## Problem

The generator R250 produces words of $w$ = 32 bits by

$$X_n=X_{n-s}\oplus X_{n-r},\qquad u_n=X_n/2^w,$$

where $\oplus$ is bitwise XOR, $r$ = 250 and $s$ = 103. Take as given that $z^r+z^s+1$ is primitive modulo 2.

It drives Wolff updates of a periodic $L\times L$ Ising model with $L$ = 16, coupling $J$ = 10 meV and temperature $T$ = 260 K. An update draws one number for the starting site and one per tested bond, accepting the bond if $u_n<p=1-e^{-2J/k_BT}$.

(a) Find the period for a nonzero seed and a lower bound on the updates it covers.

(b) Find the period if addition modulo $2^w$ replaces XOR and some seed word is odd.

(c) Find $\langle u_nu_{n-s}u_{n-r}\rangle$ for R250, averaged over independent uniform seed words.

(d) For long words, find the probabilities that these three numbers all fail, or all pass, the bond test.

## Solution

**(a)** The integer matrix $A$ that advances $r$ consecutive terms of $X_n=X_{n-s}+X_{n-r}$ obeys

$$A^r=A^t+1,$$

with $t=r-s$ = 147. Modulo 2 its characteristic polynomial is the reciprocal of the given trinomial, hence primitive. Polynomials in $A$ therefore form a field modulo 2, in which $A$ has order $N=2^r-1$. For $0<k<N$, $A^k-1$ is invertible, so every nonzero state has period $N$. Each bit position of R250 follows this recurrence, giving the period

$N=2^r-1$ = **1.81 × 10⁷⁵**.

Each of the $2L^2$ bonds is tested at most once, so an update draws at most 513 numbers. One period covers at least **3.53 × 10⁷²** updates.

**(b)** Write $A^N=1+2G$. Suppose $G\equiv0$ or $1\pmod 2$, that is, $A^N\equiv\epsilon=\pm1\pmod4$. With $B=A^{t2^{r-1}}$ we have $(A^t+1)^{2^{r-1}}\equiv B+1\pmod2$, so raising $A^r=A^t+1$ to the power $2^r$ gives

$$(\epsilon A)^r\equiv(\epsilon A)^t+2B+1\pmod4.$$

Since $r$ is even and $t$ odd, $(1-\epsilon)A^t\equiv2B\pmod4$. Modulo 2, then, $B\equiv0$ or $A^t$, while $B^2\equiv A^t$. This requires $A^t\equiv0$ or $1$, impossible for $0<t<N$.

Hence $G$ and $1+G$ are invertible modulo 2. Repeated squaring, from $G_0=G$, gives

$$A^{2^kN}=1+2^{k+1}G_k,\qquad G_{k+1}=G_k(1+2^kG_k),$$

with every $G_k$ invertible modulo 2. A state containing an odd word thus recurs after $2^kN$ steps if and only if $k\ge w-1$. Its lowest bits force the period to be a multiple of $N$, so the period is

$2^{w-1}(2^r-1)$ = **3.89 × 10⁸⁴**.

**(c)** The XOR step is invertible, so any $r$ consecutive words remain independent and uniform. Write the $j$th leading bit as $(1-\sigma_j)/2$ with $\sigma_j=\pm1$:

$$u=\mu-\frac12\sum_{j=1}^w2^{-j}\sigma_j,\qquad \mu=\frac{1-2^{-w}}2.$$

The three words are pairwise independent, and different bit positions are independent. At equal $j$, XOR forces the product of the three signs to be $+1$; all other sign products average to zero. Therefore

$$\langle u_nu_{n-s}u_{n-r}\rangle=\mu^3-\frac18\sum_{j=1}^w8^{-j}=\mu^3-\frac{1-8^{-w}}{56}\;\xrightarrow{w\to\infty}\;\frac3{28}.$$

The given word length yields **0.10714**, which is 14.3 % below the long-word value $1/8$ for independent numbers.

**(d)** Here $k_BT$ = 22.4 meV, so $2J/k_BT$ = 20 meV / 22.4 meV = 0.893 and $p$ = 0.590.

Because $p>1/2$, failing requires a leading bit 1. Two such bits force the third to be 0, so the probability of three failures is **zero**, instead of $q^3$ = 0.0687 for independent numbers, where $q=1-p$. Pairwise independence and inclusion–exclusion give

$$P(\text{all pass})=1-3q+3q^2=p^3+q^3.$$

This equals **0.275**, instead of $p^3$ = 0.206.

A cluster filling the lattice needs at least $L^2-1$ = 255 tests, more than $r$, so its single update contains such correlated triplets.

The plot below shows the probabilities that all three numbers pass or all fail the bond test as functions of temperature, for long words and $J$ = 10 meV, in the range below 335 K where $p>1/2$. R250 never gives three failures there, and its probability of three passes exceeds the independent value $p^3$ by the same amount $q^3$ that is missing from the failures. This error is small at low temperature and grows toward $1/8$ as $p$ falls to $1/2$.

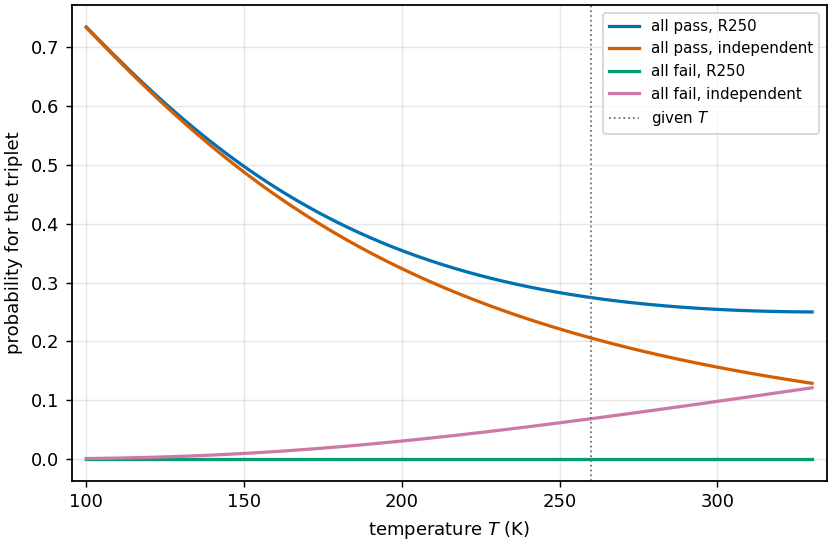

